SELENIUM FOR SULFUR IN SnS₂: TWO PARAMETERS FROM FIVE SAMPLES

Sn(S₁₋ₓSeₓ)₂ exchanges anions with a gas of H₂S and H₂Se. With r = p(H₂Se)/p(H₂S), its composition at equilibrium obeys

r = K^(−1/2) · [x/(1−x)] · exp[W(1−2x)/(RT)].

K belongs to SnS₂ + 2 H₂Se = SnSe₂ + 2 H₂S, and W x(1−x) is the mixing energy per mole of anions. The premises are ideal gases, full anion sites, random mixing on them, and end members with the structure of the solution.

Problem. Five samples are brought to equilibrium at 700 K, each as a single phase. The readings are made for this exercise and rounded as data are.

Sample 1: r = 0.07, x = 0.11
Sample 2: r = 0.15, x = 0.30
Sample 3: r = 0.20, x = 0.51
Sample 4: r = 0.27, x = 0.70
Sample 5: r = 0.60, x = 0.90

The standard errors are 0.01 in x and 0.02 in ln r. All errors are independent, and T is taken as free of error. Find K and W with their standard errors.

[1] At "K^(−1/2)": where the root comes from

Count per mole of anions, not per mole of SnS₂. The Gibbs energy of the solid is then

g(x) = (1−x) g_S + x g_Se + RT[x ln x + (1−x) ln(1−x)] + W x(1−x),

where g_S and g_Se are half the molar Gibbs energies of SnS₂ and SnSe₂. Replacing one mole of S by Se consumes one mole of H₂Se and releases one mole of H₂S. Equilibrium therefore requires

dg/dx = μ(H₂Se) − μ(H₂S).

The standard terms of this equation add up to half the ΔG° of the reaction as written, which is −½RT ln K. Dividing by RT leaves

ln r = −½ ln K + ln[x/(1−x)] + W(1−2x)/(RT).

The total pressure drops out because one gas molecule replaces another.

[2] At "1−2x": why it is not (1−x)²

The activity coefficient of Se on its sites is given by RT ln γ_Se = W(1−x)², and that of S by RT ln γ_S = Wx². Exchange inserts one anion and removes the other, so the difference counts: W[(1−x)² − x²] = W(1−2x). It vanishes at x = ½, where r = K^(−1/2) whatever the value of W.

[3] At "find K and W": the isotherm as a straight line

Put a = −½ ln K, w = W/(RT), u = 1−2x and y = ln r − ln[x/(1−x)]. Then

y = a + w u.

The slope gives W and the intercept gives K. Fit the line by least squares with equal weights. With ū and ȳ the means, dᵢ = uᵢ − ū and D = Σdᵢ²,

w = Σdᵢyᵢ/D,  a = ȳ − wū.

The readings give w = 1.36 and a = -1.616.

[4] At "standard errors": x enters twice

An error in x shifts y, but it also shifts u. To treat both, write the residual of a sample as

eᵢ = ln rᵢ − ln[xᵢ/(1−xᵢ)] − a − w(1−2xᵢ).

Errors δρᵢ in ln rᵢ and δxᵢ in xᵢ change it, at fixed a and w, by

εᵢ = δρᵢ − sᵢδxᵢ,  sᵢ = 1/[xᵢ(1−xᵢ)] − 2w.

The factor sᵢ is the slope d(ln r)/dx of the isotherm itself.

The fit satisfies Σeᵢ = 0 and Σuᵢeᵢ = 0. Expand both conditions about the true values, where every eᵢ is zero. The terms eᵢδuᵢ then drop out at first order, and what remains is a line fitted to the εᵢ:

δw = Σdᵢεᵢ/D,  δa = Σcᵢεᵢ,  cᵢ = 1/5 − ūdᵢ/D.

For independent errors, with σᵢ² = σ_ρ² + sᵢ²σₓ²,

σ_w² = Σdᵢ²σᵢ²/D²,  σ_a² = Σcᵢ²σᵢ².

Evaluated at the readings and the fitted w, these give σ_w = 0.059 and σ_a = 0.025. Leaving out the shift of u would replace sᵢ by 1/[xᵢ(1−xᵢ)] and give σ_w = 0.080, which is too large.

Samples 1 and 5 supply 97 % of σ_w². They lie far out on the u axis, but the isotherm is steep there, so a given error in x costs more.

[5] The answer

From W = wRT and K = exp(−2a) follow σ_W = RTσ_w and, to first order, σ_K = 2Kσ_a:

W = 7.92 ± 0.35 kJ per mole of anions
K = 25.3 ± 1.3

Hence ΔG° = −RT ln K = -18.8 ± 0.3 kJ per mole of SnS₂. These are the parameters of the made-up readings. Each residual eᵢ is smaller than its own σᵢ, so the line describes the readings within their errors.

The fitted isotherm crosses that of ideal mixing (W = 0) at x = ½ and is the flatter of the two on a logarithmic scale of r. Both curves show r against x at 700 K with K = 25.3, and the points are the five samples. The samples far from x = ½ lie well off the ideal curve but close to the fitted one.

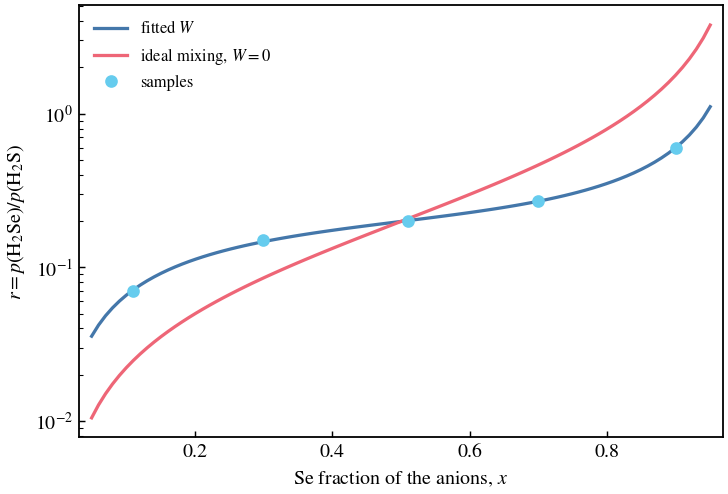

[6] At "independent": an error shared by all samples

Suppose that every ratio is too high by the same factor f. Each yᵢ then rises by ln f. Since Σdᵢ = 0, the slope w stays put, while a rises by ln f. The inferred W is unchanged, and the inferred K is the true one divided by f². Such an error is not contained in the ± of K above.

[7] At "single phase": does the result permit it?

The least value of 1/[x(1−x)] is 4, reached at x = ½. The slope of ln r against x is therefore at least 4 − 2w, and for w < 2 each r belongs to one x. The fitted w lies more than three standard errors below 2, so the result agrees with the premise of a single phase.

For w > 2 the slope is negative around x = ½. Consider the mixing part of g/(RT),

m(x) = x ln x + (1−x) ln(1−x) + w x(1−x).

It is symmetric about ½ and now has two equally deep minima, at x_b and 1−x_b, with

ln[x_b/(1−x_b)] + w(1−2x_b) = 0.

Their common tangent is horizontal. Because equilibrium requires ln r + ½ ln K = dm/dx, the two phases coexist at r = K^(−1/2), and there the composition jumps from x_b to 1−x_b as r rises.

If W is assumed not to depend on temperature, w reaches 2 at T = W/(2R) = 476 ± 21 K. Below that temperature the model has a jump; at 700 K it has none.